Question: How does a resistive liner split the plating current between wafer edge and centre?

I want to plate onto a wafer of diameter 300 mm covered by a metal liner 5 nm thick, at an average current density of 0.5 mA/cm². A continuous ring contacts the liner at its edge. For the model I take an assumed film resistivity of 4 × 10⁻⁷ Ω m and an assumed Tafel slope b = 50 mV per e-fold. The electrolyte is treated as an equipotential.

With Λ = i_avg Rs R²/(8b), where Rs is the sheet resistance and R the wafer radius, I was told that

i_edge/i_avg = 1 + Λ
i_centre/i_avg = 1/(1 + Λ)
i_edge/i_centre = (1 + Λ)²

Where does this come from? I would like two derivations that do not lean on each other, and a list of what each one assumes.

Answer

All three formulas follow from charge conservation, Ohm's law in the film and Tafel kinetics. The first route below follows the current collected inside a circle. The second stretches the radial coordinate until the nonlinear equation becomes linear.

SETUP AND SIGNS

Let i(r) > 0 be the deposition current density, counted as conventional current from the electrolyte into the film. It then flows outward through the film to the ring. Let φ(r) be the film potential, Φ the constant electrolyte potential and E the constant equilibrium value of φ − Φ. The cathodic overpotential, counted positive, is

η = E − (φ − Φ)

and the Tafel law reads

i = i0 exp(η/b).

"Per e-fold" means that i grows by a factor e when η grows by b. A slope quoted per decade must be divided by ln 10 to give b.

The outward sheet current K, in amperes per metre of circumference, obeys Ohm's law:

K = −(1/Rs) dφ/dr = (1/Rs) dη/dr.

Write g = i/i_avg. Since i0 is constant, the Tafel law gives d ln g = dη/b, and i0 drops out of every current ratio at fixed i_avg.

ROUTE 1: FOLLOW THE COLLECTED CURRENT

Use the area fraction s = (r/R)² as the coordinate. Let m(s) be the fraction of the total current that enters the film inside radius r. The total current is πR² i_avg, and a ring of width dr has area 2πr dr = πR² ds. Hence

m′(s) = g(s), m(0) = 0, m(1) = 1.

The current that entered inside radius r must cross the circle of radius r:

2πr K = πR² i_avg m.

With Ohm's law this becomes

r dη/dr = Rs R² i_avg m/2 = 4bΛ m.

Divide by b, replace dη/b by d ln g, and use r d/dr = 2s d/ds:

2s g′/g = 4Λ m.

Because g = m′, this is

s m″ = 2Λ m m′.

Both sides are total derivatives. The left side is (s m′ − m)′ and the right side is (Λ m²)′. Integrating once gives

s m′ − m = Λ m² + constant.

At s = 0 we have m = 0 and m′ finite, so the constant is zero:

s m′ = m (1 + Λ m).

The edge value follows without solving for the profile. Put s = 1 and m = 1:

i_edge/i_avg = m′(1) = 1 + Λ.

For the centre, separate the variables:

dm/[m(1 + Λm)] = ds/s.

The left side splits as [1/m − Λ/(1 + Λm)] dm, so

ln[m/(1 + Λm)] = ln s + constant.

The condition m(1) = 1 fixes the constant:

m/(1 + Λm) = s/(1 + Λ), or m = s/(1 + Λ − Λs).

Differentiation gives the whole current profile:

i/i_avg = (1 + Λ)/(1 + Λ − Λ r²/R²)².

At r = 0 it equals 1/(1 + Λ). Dividing the edge value by the centre value gives (1 + Λ)².

ROUTE 2: STRETCH THE RADIUS

Start again, now from the local charge balance in the film:

(1/r) d(rK)/dr = i.

Insert Ohm's law and the Tafel law:

(1/r) d/dr (r d ln g/dr) = Rs i_avg g/b = 8Λ g/R².

Define a = 2√Λ/R, so that the right side is 2a² g. This equation is nonlinear in ln g. Introduce a new radial coordinate ℓ and a new unknown f:

dℓ = √g dr with ℓ = 0 at r = 0, and f = r√g.

The first derivative of f is

df/dℓ = (1/√g) d(r√g)/dr = 1 + (r/2) d ln g/dr.

Differentiate once more and insert the charge balance:

d²f/dℓ² = (1/√g) (1/2) d/dr (r d ln g/dr)
= (1/√g) (1/2) (2a² r g)
= a² r√g
= a² f.

The equation is now linear. At the centre g is finite and positive, so f = 0. No current is injected at that point, so r d ln g/dr tends to zero and df/dℓ = 1. The solution is

f = sinh(aℓ)/a.

Next, fix the stretched radius ℓ_R of the wafer edge. The average of g over the disk is 1, so

R² = 2 ∫ g r dr from 0 to R.

Since g r dr = f dℓ,

R² = 2 ∫ f dℓ from 0 to ℓ_R = 2[cosh(aℓ_R) − 1]/a² = 4 sinh²(aℓ_R/2)/a².

With a²R² = 4Λ this says

sinh²(aℓ_R/2) = Λ.

It follows that cosh²(aℓ_R/2) = 1 + Λ.

Edge. From f = r√g at r = R,

R² g_edge = sinh²(aℓ_R)/a² = 4 sinh²(aℓ_R/2) cosh²(aℓ_R/2)/a² = 4Λ(1 + Λ)/a².

Since 4Λ/a² = R², the result is g_edge = 1 + Λ.

Centre. The definitions give dℓ/dr = √g = f/r, so

a dℓ/sinh(aℓ) = dr/r.

Integration yields

tanh(aℓ/2) = C r.

The edge fixes C:

C R = tanh(aℓ_R/2) = √[Λ/(1 + Λ)].

As r tends to zero, ℓ/r tends to 2C/a. This limit is also √g at the centre. Therefore

g_centre = 4C²/a² = C²R²/Λ = 1/(1 + Λ).

The quotient is again (1 + Λ)².

WHAT EACH ROUTE ASSUMES

Both routes share the physical model:

• The current and the film potential depend on r alone, and the ring is an equipotential.
• The electrolyte potential Φ, the equilibrium potential difference E and the prefactor i0 are the same at every point of the surface.
• The current follows the Tafel law with one constant b. The reverse reaction is left out.
• Rs is uniform, and the film potential does not vary through the film thickness. The result describes one instant, with the value of Rs at that instant.

Route 1 uses the charge balance in integral form. Its mathematical conditions at the centre are m(0) = 0 and finite m′(0). Uniform Rs enters when 2Λ m m′ is written as (Λ m²)′. If Rs varied with r, Λ would become a function of s, and (Λ m²)′ would contain the extra term Λ′m². The edge formula needs the first integral and the total current, but not the solved profile.

Route 2 uses the charge balance in differential form, so ln g must be twice differentiable for r > 0. At the centre it needs g finite and positive and r d ln g/dr → 0. It also needs Λ > 0, because the equations divide by a. Uniform Rs enters when Ohm's law is put into the charge balance. A varying Rs would add the term −(1/Rs)(dRs/dr)(dη/dr) to the left side of the equation for η, and f would no longer obey d²f/dℓ² = a² f.

The routes are independent in their mathematics. They are not independent tests of the physical model, since they share its premises.

NUMBERS FOR YOUR MODEL WAFER

The radius is R = 150 mm, and the sheet resistance is Rs = resistivity/thickness = 80 Ω per square. These give

Λ = 22.5

i_edge/i_avg = 23.5, so i_edge = 11.8 mA/cm²
i_centre/i_avg = 0.0426, so i_centre = 0.0213 mA/cm²
i_edge/i_centre = 552

These values belong to the model, since they rest on the assumed resistivity and Tafel slope.

The current profile flattens as the average current density is lowered from 0.5 to 0.05 and 0.005 mA/cm². The curves show i/i_avg against the distance r from the centre, with R = 150 mm, Rs = 80 Ω per square and b = 50 mV held fixed.

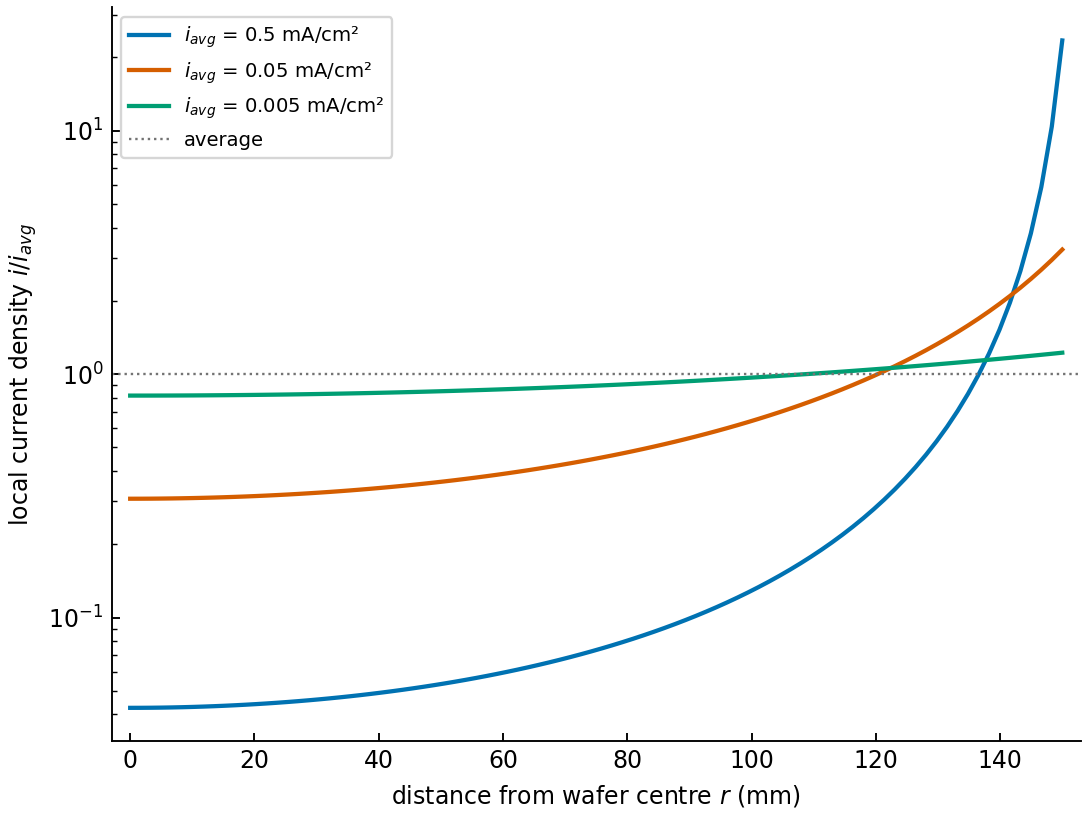

The potential difference across the film follows from the Tafel law:

η_edge − η_centre = b ln(i_edge/i_centre) = 2b ln(1 + Λ) = 316 mV.

The profile also tells you where the current goes. Setting m = 1/2 gives s = (1 + Λ)/(2 + Λ). Half of the total current therefore enters outside the radius

r_half = R √[(1 + Λ)/(2 + Λ)] = 147 mm,

that is, in an outer ring 3.09 mm wide.

The local current density equals the average where 1 + Λ − Λs = √(1 + Λ). With q = √(1 + Λ) and Λ = (q − 1)(q + 1), this gives s = q/(1 + q), or

r_avg = R √[q/(1 + q)] = 137 mm.

Finally, you can turn the ratio formula round. If i_edge/i_centre is to equal a chosen value X, then Λ = √X − 1 and

i_avg = 8b(√X − 1)/(Rs R²).

For X = 1.1 and the same film, this is 0.00108 mA/cm². At fixed X and b, the permitted average current density scales as 1/(Rs R²): doubling the wafer radius divides it by four, and doubling the sheet resistance divides it by two.